\section*{Energy noise of a gallium droplet train whose jitter is half the beam waist}

\subsection*{Problem}

A test train of gallium droplets crosses a pulsed laser beam, one droplet per laser pulse. The beam runs along $z$ and the droplets fly along $x$. At each shot the droplet centre misses the beam axis by $(x,y)$, with $r^2=x^2+y^2$. I want the noise that this miss puts on the EUV pulse energy, and what it would take to reduce it.

The data are:
\begin{itemize}
\item beam waist $w=40\ \mu\mathrm{m}$, the radius at which the fluence has fallen to $1/e^2$ of its value on the axis;
\item standard deviation of the offset on each transverse axis $s=20\ \mu\mathrm{m}$, with zero mean;
\item droplet speed $v=50\ \mathrm{m/s}$ and repetition rate $f=50\ \mathrm{kHz}$;
\item EUV energy of a perfectly centred pulse $E_c=2\ \mathrm{mJ}$, an assumed value;
\item dose window of $N=400$ consecutive pulses;
\item correlation coefficient between the offsets of successive shots on the same axis $g=0.8$, also assumed, and used in part (d).
\end{itemize}

The questions are:
\begin{enumerate}
\item[(a)] What are the mean pulse energy, its standard deviation and the mean EUV power?
\item[(b)] What fraction of pulses falls below 0.5 of the centred energy?
\item[(c)] The offset along $x$ comes from trigger timing alone. How much pulse noise remains if the timing is made perfect?
\item[(d)] What is the relative noise of the dose in one window, first for independent shots and then for correlated ones?
\item[(e)] The relative pulse noise must come down to $10\,\%$. What jitter does this allow at the present waist, and what waist does it need at the present jitter? What mean energy does each route give at unchanged laser pulse energy?
\end{enumerate}

\subsection*{Premises}

I take a Gaussian beam whose waist plane contains the droplet path. For laser pulse energy $E_L$ the fluence is
\begin{equation}
F(r)=\frac{2E_L}{\pi w^2}\,e^{-2r^2/w^2},
\label{fluence}
\end{equation}
which integrates to $E_L$ over the transverse plane. I treat the droplet as small enough to sample the fluence at its centre, and I take the EUV output as proportional to that fluence, with the same constant for every shot. Then
\begin{equation}
E=E_c\,u,\qquad u=e^{-2r^2/w^2},\qquad E_c\propto \frac{E_L}{w^2}.
\label{output}
\end{equation}
The offsets $x$ and $y$ are independent Gaussian variables with zero mean and variance $s^2$. Laser energy, droplet size and every other source of noise are held fixed. The material enters through the assumed $E_c$, so the energies below belong to this model and are not measured properties of gallium.

The jitter enters through one dimensionless number,
\begin{equation}
q=\frac{s^2}{w^2}=\frac{(20\ \mu\mathrm{m})^2}{(40\ \mu\mathrm{m})^2}=0.250,
\end{equation}
that is, $q=1/4$.

\subsection*{Deriving the noise formula}

I start with one axis and a general coefficient $a>0$, because the first and second moments then come from the same integral:
\begin{equation}
\left\langle e^{-a x^2}\right\rangle
=\int_{-\infty}^{\infty}\frac{e^{-x^2/(2s^2)}}{\sqrt{2\pi}\,s}\,e^{-a x^2}\,dx
=\frac{1}{\sqrt{1+2as^2}}.
\label{oneaxis}
\end{equation}
The two exponents add to $-x^2(1+2as^2)/(2s^2)$. This is a Gaussian whose width is reduced by the factor $\sqrt{1+2as^2}$, and its area is reduced by the same factor.

For the mean I set $a=2/w^2$, so $2as^2=4q$. The axes are independent, so their averages multiply:
\begin{equation}
\langle u\rangle=\left(\frac{1}{\sqrt{1+4q}}\right)^2=\frac{1}{1+4q}.
\label{mean}
\end{equation}
For the second moment, $u^2=e^{-4r^2/w^2}$. Now $a=4/w^2$ and $2as^2=8q$, which gives
\begin{equation}
\langle u^2\rangle=\frac{1}{1+8q}.
\label{second}
\end{equation}
The relative variance follows from these two moments:
\begin{equation}
\rho^2=\frac{\langle u^2\rangle}{\langle u\rangle^2}-1
=\frac{(1+4q)^2-(1+8q)}{1+8q}
=\frac{16q^2}{1+8q}.
\end{equation}
Taking the positive root,
\begin{equation}
\boxed{\;\rho=\frac{\sigma_E}{\langle E\rangle}=\frac{4q}{\sqrt{1+8q}}\;}
\label{rho}
\end{equation}
where $\sigma_E$ is the standard deviation of the pulse energy.

For small $q$ this tends to $4q$, so the noise starts as the square of the jitter. The reason is that the output is flat at the beam centre: a small miss costs energy in proportion to $r^2$, with no linear term.

\subsection*{(a) Mean, spread and power}

With $q=1/4$ the mean is half the centred energy:
\begin{equation}
\langle E\rangle=\frac{E_c}{1+4q}=\frac{2\ \mathrm{mJ}}{2}=1\ \mathrm{mJ}.
\end{equation}
The relative noise is
\begin{equation}
\rho=\frac{1}{\sqrt{3}}=0.577,
\end{equation}
or 57.7\,\%. In energy units,
\begin{equation}
\sigma_E=\rho\,\langle E\rangle=0.577\times 1\ \mathrm{mJ}=0.577\ \mathrm{mJ}.
\end{equation}
The mean EUV power is
\begin{equation}
P=f\langle E\rangle=50\ \mathrm{kHz}\times 1\ \mathrm{mJ}=50\ \mathrm{W}.
\end{equation}

\subsection*{(b) Fraction of weak pulses}

A mean and a standard deviation do not fix the shape of the distribution, so I derive it. For two independent Gaussian axes, $\xi=r^2/(2s^2)$ has the exponential distribution, with $P(\xi>\xi_0)=e^{-\xi_0}$. In terms of $\xi$ the output is
\begin{equation}
u=e^{-2r^2/w^2}=e^{-4q\xi}.
\end{equation}
The condition $u<t$, with $0<t<1$, means $\xi>-\ln t/(4q)$. Hence
\begin{equation}
P(u<t)=t^{1/(4q)}.
\label{cdf}
\end{equation}
At $q=1/4$ the exponent is 1 and $P(u<t)=t$. The pulse energy is then uniformly distributed between zero and $E_c$. The fraction of pulses below 0.5 of the centred energy is
\begin{equation}
P(u<0.5)=50\,\%.
\end{equation}

This also gives me a second route to part (a). A uniform variable on the interval from 0 to 1 has mean $1/2$ and variance $1/12$, so its relative standard deviation is $2/\sqrt{12}=1/\sqrt{3}$, in agreement with \eqref{rho}.

\subsection*{(c) Perfect timing}

A timing error $\delta t$ shifts the droplet by $x=v\,\delta t$. The present jitter along $x$ therefore corresponds to a timing jitter of
\begin{equation}
\sigma_t=\frac{s}{v}=\frac{20\ \mu\mathrm{m}}{50\ \mathrm{m/s}}=400\ \mathrm{ns}.
\end{equation}
If I remove it, $x=0$ at every shot and one axis of jitter remains. From \eqref{oneaxis}, the two moments are $1/\sqrt{1+4q}$ and $1/\sqrt{1+8q}$, so the remaining relative noise $\rho_1$ obeys
\begin{equation}
1+\rho_1^2=\frac{1+4q}{\sqrt{1+8q}}.
\label{single}
\end{equation}
Squaring the right-hand side gives $1+\rho^2$. Thus $1+\rho^2=(1+\rho_1^2)^2$: the factors $1+\rho_1^2$ of the two axes multiply, and the relative variances do not simply add. With the present numbers,
\begin{equation}
\rho_1=\sqrt{\frac{2}{\sqrt{3}}-1}=0.393,
\end{equation}
or 39.3\,\%. This is above the target of $10\,\%$, so better timing alone cannot meet part (e) at the present waist. The lateral axis has to improve as well.

\subsection*{(d) Dose noise in a window}

The window lasts $N/f=8\ \mathrm{ms}$. If the shots are independent, the variances of the $N$ pulses add while the mean grows as $N$. The relative dose noise is then
\begin{equation}
\rho_D^{\mathrm{ind}}=\frac{\rho}{\sqrt{N}}=\frac{0.577}{\sqrt{400}}=0.0289,
\end{equation}
or 2.89\,\%.

For correlated shots I take the offsets on each axis as a stationary, jointly Gaussian sequence with correlation $g_k=g^k$ between shots that are $k$ apart. The two axes stay independent of each other. I need $\langle u_0u_k\rangle$, and on one axis I change variables to
\begin{equation}
x_\pm=\frac{x_0\pm x_k}{\sqrt{2}},\qquad x_0^2+x_k^2=x_+^2+x_-^2.
\end{equation}
The new variables are independent, with variances $s^2(1\pm g_k)$. Applying \eqref{oneaxis} to each of them, and then multiplying the equal contributions of the two transverse axes, gives
\begin{equation}
\langle u_0u_k\rangle
=\frac{1}{[1+4q(1+g_k)][1+4q(1-g_k)]}
=\frac{1}{(1+4q)^2-16q^2g_k^2}.
\end{equation}
The relative covariance of the two pulse energies is therefore
\begin{equation}
C_k=\frac{\langle u_0u_k\rangle}{\langle u\rangle^2}-1
=\frac{16q^2g_k^2}{(1+4q)^2-16q^2g_k^2}.
\label{cov}
\end{equation}
Setting $g_k=1$ returns $\rho^2$, as it must for a pulse compared with itself. Since $g_k$ enters squared, a negative correlation of the offsets also makes the pulse energies positively correlated: a miss to the left costs as much as a miss to the right.

The variance of the dose contains $N$ diagonal terms and, for each separation $k$, $2(N-k)$ off-diagonal ones:
\begin{equation}
\rho_D^2=\frac{1}{N^2}\left[N\rho^2+2\sum_{k=1}^{N-1}(N-k)\,C_k\right].
\label{dose}
\end{equation}
At $q=1/4$ the covariance simplifies to $C_k=g^{2k}/(4-g^{2k})$. Summing with $g=0.8$ gives
\begin{equation}
\rho_D=0.0573,
\end{equation}
or 5.73\,\%. The correlated window is as noisy as one with
\begin{equation}
N_{\mathrm{eff}}=\frac{\rho^2}{\rho_D^2}=101
\end{equation}
independent pulses, although it contains 400.

\subsection*{(e) Two ways to reach the target}

I call the target $\rho_t$ and solve \eqref{rho} for $q$. Squaring gives
\begin{equation}
16q^2-8\rho_t^2q-\rho_t^2=0,
\end{equation}
and the positive root is
\begin{equation}
q_t=\frac{\rho_t^2+\rho_t\sqrt{1+\rho_t^2}}{4}=0.0276.
\label{qt}
\end{equation}
The product of the two roots is negative, so there is one positive solution.

\textbf{Steadier droplets.} At the present waist the allowed jitter on each axis is
\begin{equation}
s_1=w\sqrt{q_t}=40\ \mu\mathrm{m}\times\sqrt{0.0276}=6.65\ \mu\mathrm{m}.
\end{equation}
Along $x$ this is a timing jitter of $s_1/v=133\ \mathrm{ns}$. The centred energy is unchanged, so
\begin{equation}
\langle E\rangle_1=\frac{E_c}{1+4q_t}=1.80\ \mathrm{mJ}.
\end{equation}

\textbf{A wider beam.} At the present jitter the waist must grow to
\begin{equation}
w_2=\frac{s}{\sqrt{q_t}}=\frac{20\ \mu\mathrm{m}}{\sqrt{0.0276}}=120\ \mu\mathrm{m}.
\end{equation}
With $E_L$ fixed, \eqref{output} lowers the centred energy by the factor $(w/w_2)^2$, and the mean becomes
\begin{equation}
\langle E\rangle_2=\frac{E_c\,(w/w_2)^2}{1+4q_t}
=\frac{E_c\,w^2}{w_2^2+4s^2}=0.199\ \mathrm{mJ}.
\end{equation}
The last form shows that widening the beam at fixed $s$ and $E_L$ lowers the mean throughout. The wider beam steadies the pulses because it lowers $q=s^2/w^2$, so that the relative fluence varies less over the same offsets; the price is a lower fluence on the axis.

The plot below shows the mean pulse energy on each route as the target $\rho_t$ is varied, with the laser pulse energy fixed; the waist stays at 40 $\mu$m for steadier droplets, and the jitter at 20 $\mu$m for the wider beam. The two curves meet at the present noise of 57.7\,\%, where both give 1 mJ. As the target is tightened they separate: steadier droplets bring the mean towards $E_c$, while the wider beam takes it towards zero.

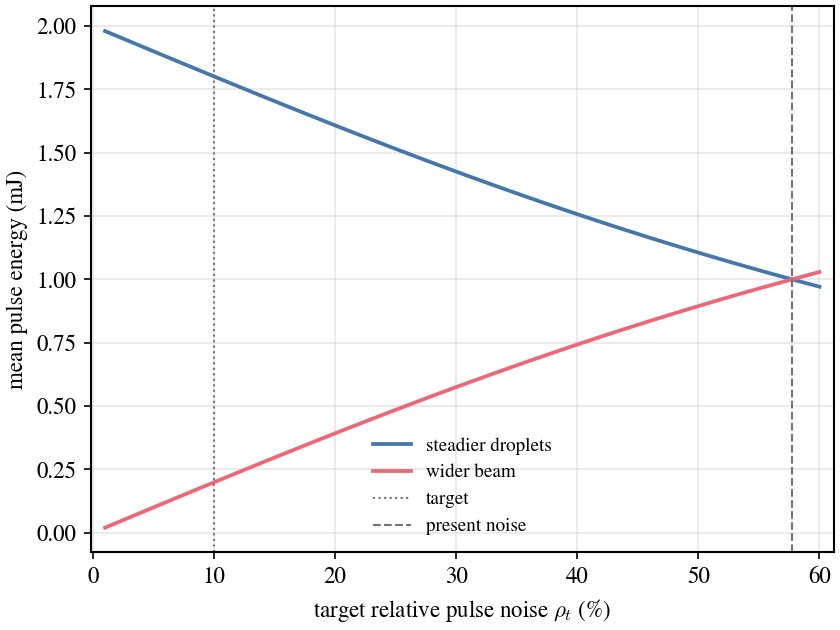

\begin{center}
\begin{tabular}{lccc}
\hline
 & present & steadier droplets & wider beam\\
\hline
$s$ ($\mu$m) & 20 & 6.65 & 20\\
$w$ ($\mu$m) & 40 & 40 & 120\\
$\langle E\rangle$ (mJ) & 1 & 1.80 & 0.199\\
$\rho$ (\%) & 57.7 & 10 & 10\\
$P$ (W) & 50 & 90.0 & 9.95\\
\hline
\end{tabular}
\end{center}

Both routes have the same $q_t$, so they share every relative statistic. By \eqref{cdf}, the fraction of pulses below 0.5 of the respective centred energy drops to 0.189\,\%. With the correlation $g$ unchanged, \eqref{dose} gives a relative dose noise of 1.06\,\%.

The routes differ in energy. Steadier droplets raise the mean above its present value, while the wider beam lowers it. Within this model, reducing the jitter on both axes is the route that gains stability and power together.